# Elastic confinement and the tetragonal-to-monoclinic transition of an HfO₂ grain

I want the temperature at which a tetragonal grain and a monoclinic grain have equal free energy when the grain sits inside a thick matrix that does not transform. The monoclinic phase takes up more volume, so the matrix squeezes it. I first compute the elastic energy of that squeeze and then add it to the free-energy balance.

## Premises and conventions

1. The grain is a sphere of radius $a$. The matrix is a concentric shell from $a$ to $b$ with a traction-free outer surface. The thick matrix is the limit $b/a\to\infty$.
2. Grain and matrix, in either phase of the grain, share the same isotropic linear elasticity, with isothermal Young's modulus $E$ and Poisson ratio $\nu$. The bulk and shear moduli are
$$\kappa=\frac{E}{3(1-2\nu)},\qquad \mu=\frac{E}{2(1+\nu)} .$$
3. The tetragonal grain fits its cavity without stress. The matrix keeps its phase in both states that I compare.
4. On becoming monoclinic, a free grain would increase its volume by the fraction $\theta>0$, with $\theta\ll1$. The transformation shear is fully accommodated by variants whose shears average to zero. I use the average transformation strain, $(\theta/3)\delta_{ij}$, and set the energy of variant boundaries and of the short-range strain between variants to zero.
5. The interface stays bonded, and its energy per area is the same for both phases of the grain.
6. $\Delta h=h_t-h_m>0$ is the enthalpy of the monoclinic-to-tetragonal transition per unit volume of the stress-free tetragonal grain. $\Delta h$ and the corresponding entropy difference $\Delta s=s_t-s_m$ do not depend on temperature, and neither do $E$, $\nu$ and $\theta$. The unconfined phases are in equilibrium at $T_b$.

Tensile stress is positive, and displacements are measured from the stress-free tetragonal state.

## Step 1: displacement in the matrix

By symmetry the displacement is radial, $u(r)$. The strains are $u'$ along the radius and $u/r$ in the two tangential directions, so the dilatation is $e=u'+2u/r$. With $\lambda=\kappa-2\mu/3$,
$$\sigma_{rr}=\lambda e+2\mu u',\qquad \sigma_{tt}=\lambda e+2\mu\frac{u}{r}.$$
Force balance requires
$$\sigma_{rr}'+\frac{2}{r}(\sigma_{rr}-\sigma_{tt})=0 .$$
Inserting the stresses gives
$$\lambda e'+2\mu\left(u''+\frac{2u'}{r}-\frac{2u}{r^2}\right)=(\lambda+2\mu)\,e'=0,$$
because the bracket is $e'$. Hence $e$ is a constant, and I set $A=e/3$. Then $(r^2u)'=3Ar^2$, and integration gives
$$u=Ar+\frac{B}{r^2},\qquad \sigma_{rr}=3\kappa A-\frac{4\mu B}{r^3}.$$

## Step 2: displacement in the grain

The transformation strain is uniform, so the same differential equation holds inside the grain. A finite displacement at the centre excludes the $1/r^2$ term, which leaves $u=Cr$. Stress comes from the elastic part of the strain, $C-\theta/3$ in each direction. It is therefore hydrostatic:
$$\sigma_{rr}=3\kappa\left(C-\frac{\theta}{3}\right)=3\kappa C-\kappa\theta .$$

## Step 3: matching at the interface

Let $\beta=B/a^3$ and $f=a^3/b^3$. There are three conditions:

- continuous displacement at $a$: $C=A+\beta$;
- continuous traction at $a$: $3\kappa C-\kappa\theta=3\kappa A-4\mu\beta$;
- no traction at $b$: $3\kappa A=4\mu f\beta$.

Putting the first condition into the second cancels $A$ and leaves $(3\kappa+4\mu)\beta=\kappa\theta$. Thus
$$\beta=\frac{\kappa\theta}{3\kappa+4\mu},\qquad A=\frac{4\mu f\beta}{3\kappa}.$$
The pressure in the grain is
$$p=-\sigma_{rr}(a)=4\mu\beta-3\kappa A=4\mu\beta(1-f).$$

## Step 4: elastic energy

I count the energy of both grain and matrix and divide by the grain volume $V=4\pi a^3/3$.

**Grain.** The elastic dilatation is $-p/\kappa$, so the energy density is
$$w_g=\frac{p^2}{2\kappa}=\frac{8\mu^2\beta^2}{\kappa}(1-f)^2 .$$

**Matrix.** The isotropic part of the strain is $A$ in each direction. The deviatoric strains are $-2B/r^3$ along the radius and $B/r^3$ in each tangential direction, with a sum of squares $6B^2/r^6$. The energy density is therefore $9\kappa A^2/2+6\mu B^2/r^6$. Integrating over the shell,
$$w_m=\frac{3}{a^3}\int_a^b\left(\frac{9\kappa A^2}{2}+\frac{6\mu B^2}{r^6}\right)r^2\,dr
=\frac{9\kappa A^2}{2}\,\frac{1-f}{f}+6\mu\beta^2(1-f).$$
With $A=4\mu f\beta/(3\kappa)$ the first term becomes $8\mu^2\beta^2f(1-f)/\kappa$.

**Sum.** The terms with $1/\kappa$ combine through $f+(1-f)=1$:
$$w_f=w_g+w_m=(1-f)\,\frac{2\mu\beta^2}{\kappa}(4\mu+3\kappa)=2\mu\beta\theta(1-f).$$
The last equality uses $(3\kappa+4\mu)\beta=\kappa\theta$.

Now I insert $E$ and $\nu$. From premise 2,
$$3\kappa+4\mu=\frac{3E(1-\nu)}{(1-2\nu)(1+\nu)},\qquad \beta=\frac{(1+\nu)\theta}{9(1-\nu)} .$$
Since $2\mu=E/(1+\nu)$,
$$w_f=(1-f)\,w,\qquad \boxed{w=\frac{E\theta^2}{9(1-\nu)}} .$$
In the thick-matrix limit $f\to0$, the energy per grain volume is $w$ and the pressure is $p=2E\theta/[9(1-\nu)]$. The grain's own share of the energy in this limit is
$$\frac{w_g}{w}=\frac{4\mu}{3\kappa+4\mu}=\frac{2(1-2\nu)}{3(1-\nu)},$$
and the rest is stored in the matrix. Integrating over the grain alone would therefore underestimate the cost of the transformation.

## Step 5: free-energy balance

Without confinement, the free-energy change per volume from tetragonal to monoclinic is
$$g_m-g_t=-\Delta h+T\Delta s .$$
It vanishes at $T_b$, so $\Delta s=\Delta h/T_b$ and
$$g_m-g_t=-\Delta h\left(1-\frac{T}{T_b}\right).$$
The outer surface carries no traction, so no external work enters. The interface energies cancel by premise 5. The tetragonal state has no elastic energy, while the monoclinic state has $w$ per grain volume. For the confined grain,
$$\frac{\Delta G}{V}=-\Delta h\left(1-\frac{T}{T_b}\right)+w .$$
Setting this to zero gives the equilibrium temperature of the grain under the constraint that the matrix does not transform:
$$\boxed{T_g=T_b\left[1-\frac{E\theta^2}{9(1-\nu)\,\Delta h}\right]} .$$
The slope of $\Delta G/V$ with temperature is $\Delta h/T_b>0$. The monoclinic grain therefore has the lower free energy below $T_g$, and the tetragonal grain has it above. Between $T_g$ and $T_b$, confinement reverses the order that the free phases would have.

A positive $T_g$ requires $w<\Delta h$. If $w\geq\Delta h$, the balance has no solution at positive temperature, and within these premises the confined grain stays tetragonal at every $T>0$.

Two further consequences follow.

- **Grain size.** The radius $a$ has dropped out of $w$. In a thick matrix this elastic shift is the same for every grain radius.
- **Reference state.** The sign of the shift depends on premise 3. Suppose instead that the cavity fits the monoclinic grain without stress. The tetragonal grain then carries the transformation strain, which is $-\theta/3$ per direction to first order. The energy $w$ is even in $\theta$ and now belongs to the tetragonal state. The balance becomes $-\Delta h(1-T/T_b)-w=0$, and the equilibrium temperature rises to $T_b(1+w/\Delta h)$.

## Numerical illustration: a grain in a thick HfO₂ matrix

I take a model HfO₂ grain in a model HfO₂ matrix. All material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Young's modulus $E$ | 200 GPa |
| Poisson ratio $\nu$ | 0.3 |
| Volume transformation strain $\theta$ | 0.03 |
| Transition enthalpy $\Delta h$ | 5 × 10⁸ J/m³ |
| Unconfined transition temperature $T_b$ | 2000 K |

The elastic energy per grain volume is
$$w=\frac{E\theta^2}{9(1-\nu)},$$
which evaluates to 2.86 × 10⁷ J/m³. The monoclinic grain is under a pressure of 1.90 GPa.

The ratio $w/\Delta h$ is 0.0571, so the condition $w<\Delta h$ is met. The equilibrium temperature falls by 114 K, from 2000 K to $T_g$ = 1886 K.

To see what a finite matrix changes, I set $b/a$ = 10. The factor $1-f$ then raises the equilibrium temperature by 0.11 K relative to the thick-matrix limit. These temperatures belong to the model with its assumed parameters.

A cavity that fits the tetragonal grain lowers the equilibrium temperature, whereas one that fits the monoclinic grain raises it by the same amount. Both temperatures are plotted against $\theta$ in the thick-matrix limit, with $E$ = 200 GPa, $\nu$ = 0.3, $\Delta h$ = 5 × 10⁸ J/m³ and $T_b$ = 2000 K held fixed. The curves leave $T_b$ with zero slope and move apart as $\theta^2$, so the shift is small at low strain and grows quickly at higher strain.

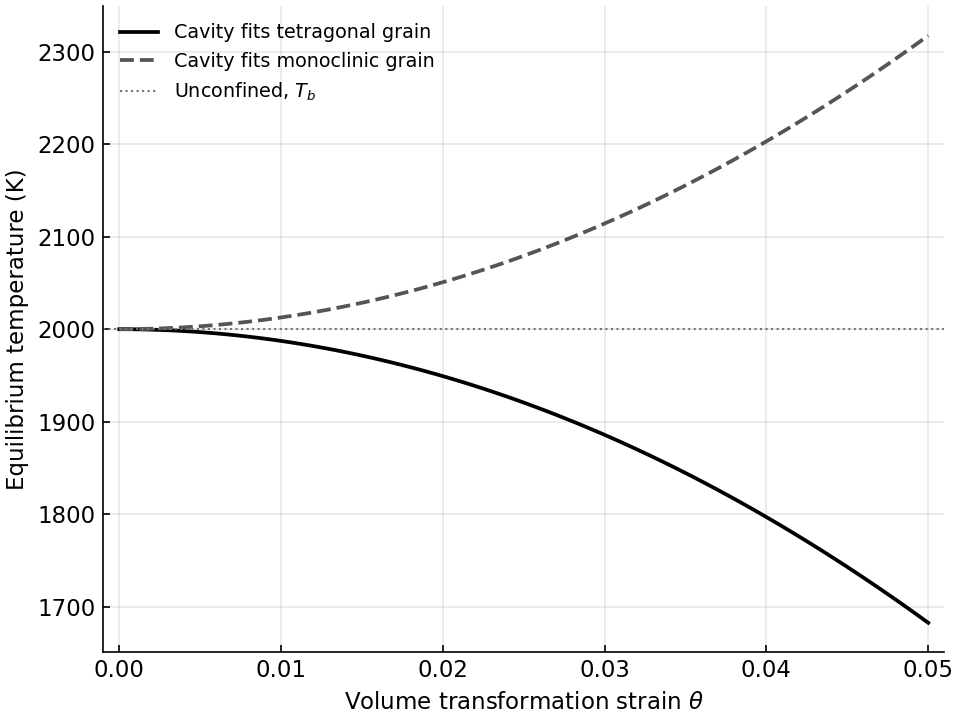

